# First passage through a metastable oxide state: limits and scaling

An electron trap in the gate oxide of an nMOS transistor has three states here. In state 1 the trap is empty. In state 2' it holds one channel electron in a metastable configuration. In state 2 it holds the same electron in a relaxed configuration. The drain current has one level for the empty trap and another for the filled trap, so:

- jumps between 1 and 2' give telegraph noise;
- the step from 2' to 2 moves no charge and starts a pause.

The first-passage time from 1 to 2 is then the length of a burst of noise, counted from the arrival in state 1. This page derives its mean and density, their limits, and the field dependence of a model trap.

## Conventions and result

Jumps are Markovian with constant positive rates at fixed bias:

$$a=k_{12'},\qquad b=k_{2'1},\qquad c=k_{2'2},\qquad s=a+b+c .$$

State 2 is absorbing for the first-passage problem. With $P_1(0)=1$ and $P_{2'}(0)=0$,

$$\dot P_1=-aP_1+bP_{2'},\qquad \dot P_{2'}=aP_1-(b+c)P_{2'},\qquad f(t)=cP_{2'}(t),$$

where $f$ is the density of the passage time. A Laplace transform with variable $z$ gives

$$\hat f(z)=\frac{ac}{(z+a)(z+b+c)-ab}=\frac{ac}{z^2+sz+ac}.$$

The denominator factors as $(z+1/t_1)(z+1/t_2)$, with

$$\frac1{t_1}+\frac1{t_2}=s,\qquad \frac1{t_1t_2}=ac .$$

Both times are real and distinct, because $s^2-4ac=(a-c)^2+2b(a+c)+b^2>0$. Take $t_1>t_2$. Inversion gives

$$f(t)=\frac{e^{-t/t_1}-e^{-t/t_2}}{t_1-t_2}.$$

The mean is $t_1+t_2=s/(ac)$, or

$$\tau=\frac1{k_{12'}}+\frac1{k_{2'2}}\left(1+\frac{k_{2'1}}{k_{12'}}\right).$$

## Dimensional analysis

Three rates share one unit, so $c\tau$ can depend on two ratios:

$$c\tau=1+\frac{1+b/c}{a/c}.$$

The density needs fewer groups. Measure time in units of $\tau$ and define

$$\chi=\frac{ac}{(a+b+c)^2},\qquad 0<\chi<\tfrac14 .$$

Since $t_1+t_2=\tau$ and $t_1t_2=\chi\tau^2$,

$$t_{1,2}=\frac{\tau}{2}\left(1\pm\sqrt{1-4\chi}\right).$$

Thus $\tau f$ is a function of $t/\tau$ and $\chi$. Traps with equal $\chi$ collapse on one curve, whatever their three rates are.

Two consequences follow.

1. **Exchange symmetry.** Both $\tau$ and $\chi$ are unchanged when $a$ and $c$ are swapped. The distribution of passage times cannot tell the capture rate from the relaxation rate.
2. **Width.** The transform is that of a sum of two independent exponential times. The variance is $t_1^2+t_2^2=\tau^2(1-2\chi)$, so the ratio of standard deviation to mean is $\sqrt{1-2\chi}$. It lies between $1/\sqrt2$ and 1.

## Small and large rates

Write $s$ as its dominant part times $1+\varepsilon$. Then, without further terms in the mean,

$$\tau=\tau_0(1+\varepsilon),\qquad \chi=\chi_0(1+\varepsilon)^{-2}=\chi_0(1-2\varepsilon+\dots).$$

| Regime | $\varepsilon$ | $\tau_0$ | $\chi_0$ |
|---|---|---|---|
| $a\gg b+c$ | $(b+c)/a$ | $1/c$ | $c/a$ |
| $a\ll b+c$ | $a/(b+c)$ | $(b+c)/(ac)$ | $ac/(b+c)^2$ |
| $b\gg a+c$ | $(a+c)/b$ | $b/(ac)$ | $ac/b^2$ |
| $b\ll a+c$ | $b/(a+c)$ | $1/a+1/c$ | $ac/(a+c)^2$ |
| $c\gg a+b$ | $(a+b)/c$ | $1/a$ | $a/c$ |
| $c\ll a+b$ | $c/(a+b)$ | $(a+b)/(ac)$ | $ac/(a+b)^2$ |

**Crossovers.** The two asymptotes for any one rate meet at $\varepsilon=1$, where that rate equals the sum of the other two. There $\tau$ is twice either asymptote. For variable $a$, the point $a=b+c$ is also where $\chi$ peaks, at $c/[4(b+c)]$.

**Small $\chi$.** Expansion of the square root gives

$$t_2=\tau(\chi+\chi^2+\dots),\qquad t_1=\tau(1-\chi-\chi^2-\dots).$$

The density tends to a single exponential of mean $\tau$, preceded by a short rise. The rise follows from the expansion of $f$ at small $t$:

$$f(t)=ac\,t\left(1-\frac{st}{2}+\dots\right).$$

The line $ac\,t$ reaches the height $1/\tau$ of that exponential at $t=1/s$. This is the crossover from rise to decay when $\chi\ll1$.

**Small $b$.** The decay rates $\lambda=1/t_{1,2}$ obey $(\lambda-a)(\lambda-c)=b\lambda$. For $a\ne c$ and $b\to0$,

$$\lambda\simeq a+\frac{ab}{a-c},\qquad \lambda\simeq c-\frac{bc}{a-c}.$$

For $a=c$ the correction is instead of square-root order, $\lambda\simeq a\pm\sqrt{ab}$. The splitting of the rates is $\sqrt{(a-c)^2+2b(a+c)+b^2}$. Its first two terms are equal at $b=(a-c)^2/[2(a+c)]$, which separates linear from square-root behaviour when $a$ is close to $c$. The mean stays linear in $b$ throughout.

## Captures in a burst, and what the trace shows

From 2' the trap relaxes with probability $c/(b+c)$ and otherwise returns to 1. The number of captures in a burst is geometric, with mean

$$N=1+\frac bc .$$

This number breaks the exchange symmetry. It is large for $b\gg c$, tends to 1 for $b\ll c$, and equals 2 at $b=c$.

The entry into state 2 is invisible in the current. The last visible event of the burst is the last capture, and the stay in 2' after it has mean $1/(b+c)$. The visible burst, from arrival in 1 to the last capture, therefore has mean

$$\tau_{\rm v}=\tau-\frac1{b+c}.$$

For $b\gg c$ the subtracted time tends to $1/b$. For $b\to0$ the visible burst tends to $1/a$, while $\tau$ tends to $1/a+1/c$.

Let the pause end by the return $2\to2'$ with rate $r=k_{22'}$. The time from arrival in 2 to the next arrival in 1 is the mirrored first-passage problem, with $a\to r$ and $b\leftrightarrow c$:

$$\tau_{\rm p}=\frac{r+b+c}{rb}=\frac1r+\frac{r+c}{rb}.$$

## Scaling with the oxide field

Let $F$ be the oxide field, positive when it points from gate to channel. An electron at distance $x$ from the channel has its energy lowered by $qFx$, where $q$ is the elementary charge. Hold the channel Fermi level fixed relative to the energy reference at the interface. Detailed balance then gives $a/b=e^u$, with

$$u=\frac{qx(F-F_0)}{k_BT},$$

where $F_0$ is the field at which $a=b$. The model assumes a symmetric split:

$$a=k_0e^{u/2},\qquad b=k_0e^{-u/2}.$$

It places 2' and 2 at the same depth and takes $c$ and $r$ as independent of field. With $\rho=c/k_0$,

$$c\tau=1+e^{-u}+\rho e^{-u/2}.$$

**High field.** As $u\to\infty$, $\tau\to1/k_{2'2}$. The saturation rests on $c$ being independent of field. For $\rho<1$ the larger correction is $e^{-u}$ up to $u=2\ln(1/\rho)$, and $\rho e^{-u/2}$ beyond it.

**Low field.** As $u\to-\infty$, $c\tau\to e^{-u}$, with relative correction $\rho e^{u/2}$. Each unit of $-u$ then lengthens the burst by a factor $e$.

**Middle range.** For $\rho>1$ the term $\rho e^{-u/2}$, which is $c/a$, is the largest of the three for $-2\ln\rho<u<2\ln\rho$. The burst is limited by capture there. For $\rho<1$ this range does not exist.

**Crossover of the burst length.** Setting $c\tau=2$ gives a quadratic equation in $e^{-u/2}$, with the solution

$$u_\tau=2\,\mathrm{arsinh}(\rho/2).$$

It tends to $\rho$ for small $\rho$ and to $2\ln\rho$ for large $\rho$.

**Crossover of the capture number.** $N=1+e^{-u/2}/\rho$ equals 2 at

$$u_N=2\ln(1/\rho).$$

**Crossover of the pause.** $\tau_{\rm p}$ is twice its low-field limit $1/r$ at $b=r+c$, or $u_{\rm p}=2\ln[k_0/(r+c)]$.

At fixed $\rho$, the field offsets $F-F_0$ of the first two crossovers scale as $T/x$.

**Shape.** With $v=e^{-u/2}$,

$$\chi=\frac{\rho v}{(1+\rho v+v^2)^2}<\frac{\rho v}{(1+v^2)^2}\le\frac{3\sqrt3}{16}\,\rho .$$

The last bound is reached at $v=1/\sqrt3$. A small $\rho$ thus makes the passage time nearly exponential at every field.

## Numbers for a model nMOS trap

The temperature is 300 K. The assumed parameters are a trap depth $x$ = 1 nm, $k_0$ = 1000 s⁻¹, $c$ = 5 s⁻¹ and $r$ = 0.5 s⁻¹. All results below belong to this model.

The ratio is $\rho$ = 0.00500, and one unit of $u$ corresponds to a field change of 0.0259 V/nm. The crossovers lie at these offsets from $F_0$:

| Crossover | $u$ | $F-F_0$ (V/nm) |
|---|---|---|
| Burst length, $c\tau=2$ | 0.00500 | 1.29 × 10⁻⁴ |
| Pause, $r\tau_{\rm p}=2$ | 10.4 | 0.269 |
| Captures, $N=2$ | 10.6 | 0.274 |

Between the first and the last crossover the burst length approaches its limit while a burst still holds more than two captures on average. Four bias points show the sequence:

| $F-F_0$ (V/nm) | $N$ | $\tau$ (s) | $\tau_{\rm v}$ (s) | $\tau_{\rm p}$ (s) |
|---|---|---|---|---|
| −0.1 | 1380 | 9.78 | 9.78 | 2.00 |
| 0 | 201 | 0.401 | 0.400 | 2.01 |
| 0.1 | 29.9 | 0.204 | 0.198 | 2.08 |
| 0.3 | 1.60 | 0.200 | 0.0753 | 5.64 |

At an offset of 0.1 V/nm, $\tau$ exceeds $1/c$ by 2.16 percent. At 0.3 V/nm, $\tau$ is still close to $1/c$, but the visible burst is less than half as long as $\tau$: most of the passage time is the unseen wait in 2'. The pause is longer there than at the other three points.

The mean passage time $\tau$ is compared with the visible burst $\tau_{\rm v}$ and the pause $\tau_{\rm p}$ as the field offset varies, with $T$ = 300 K, $x$ = 1 nm, $k_0$ = 1000 s⁻¹, $c$ = 5 s⁻¹ and $r$ = 0.5 s⁻¹ held fixed. With rising field, $\tau$ and $\tau_{\rm v}$ first fall together towards $1/c$ = 0.200 s. At higher field $\tau$ stays at this value, while $\tau_{\rm v}$ drops away from it and $\tau_{\rm p}$ rises.

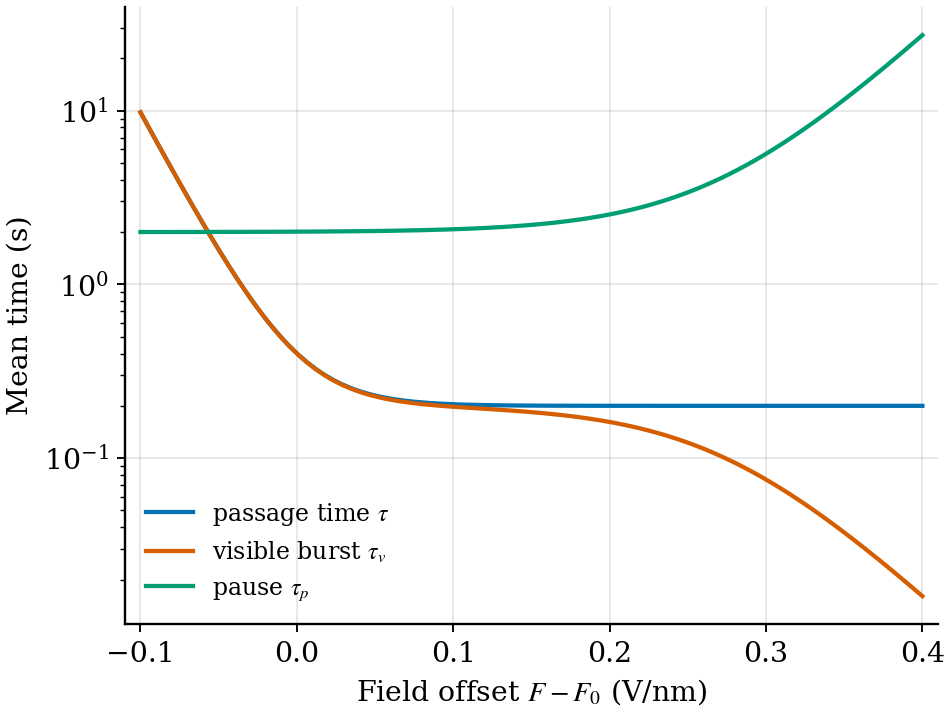

The shape bound gives $\chi\le$ 0.00162. The ratio of standard deviation to mean is therefore at least 0.9984 at every field.

## Reading the rates from a trace

Suppose that bursts and pauses can be separated without error. Within bursts, let $\tau_{\rm e}$ be the mean stay in the empty level, and $\tau_{\rm f}$ the mean stay in the filled level that ends in emission. The mean stay in 2' does not depend on which exit ends it, so

$$a=\frac1{\tau_{\rm e}},\qquad b+c=\frac1{\tau_{\rm f}},\qquad c=\frac1{N\tau_{\rm f}},\qquad b=\frac{N-1}{N\tau_{\rm f}}.$$

These four relations fix all three rates at one bias. They also give $\tau=N(\tau_{\rm e}+\tau_{\rm f})$, which the rate formula reproduces:

$$\frac{b+c}{c}\left(\frac1a+\frac1{b+c}\right)=\frac{a+b+c}{ac}.$$